You need the orbital moment $\langle l_z\rangle$ (in units of $\hbar$) of the $\varepsilon\uparrow$ state for one d electron on a tetrahedral site, with a weak field along a cube axis. The spin-orbit coupling $\zeta$ reaches 0.20 of the level splitting $\Delta$. Choose the simplest formula that stays within 5% of exact diagonalization over this whole range:

- first order: $\langle l_z\rangle=-4x$
- second order: $\langle l_z\rangle=-4x-\tfrac52x^2$, with $x=\zeta/\Delta$

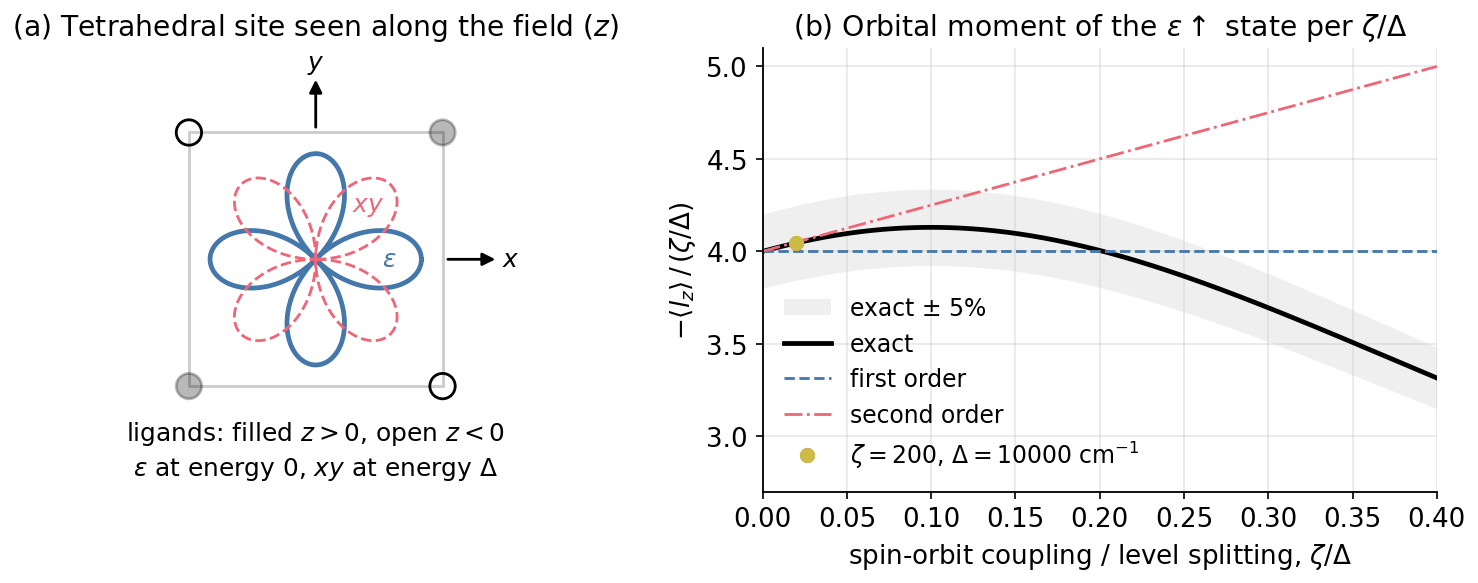

**Choice: first order.** In (b), follow each coloured line to where it leaves the grey band. The salmon line exits well before the required limit; the blue one stays inside until $x\approx0.27$. That leaves a margin of about 0.07 in $x$, or roughly 700 cm⁻¹ in $\zeta$ at $\Delta=10000$ cm⁻¹.

The shorter series lasts longer because two effects compete. Spin-orbit coupling first lowers the $T_2$ states that mix with $\varepsilon$, narrowing the gap and raising the black curve. Level repulsion then widens the gap and bends the curve down through the blue line. Second order keeps only the rise.

The 5% is measured against a pure d-shell model; covalency and site distortion need their own allowance.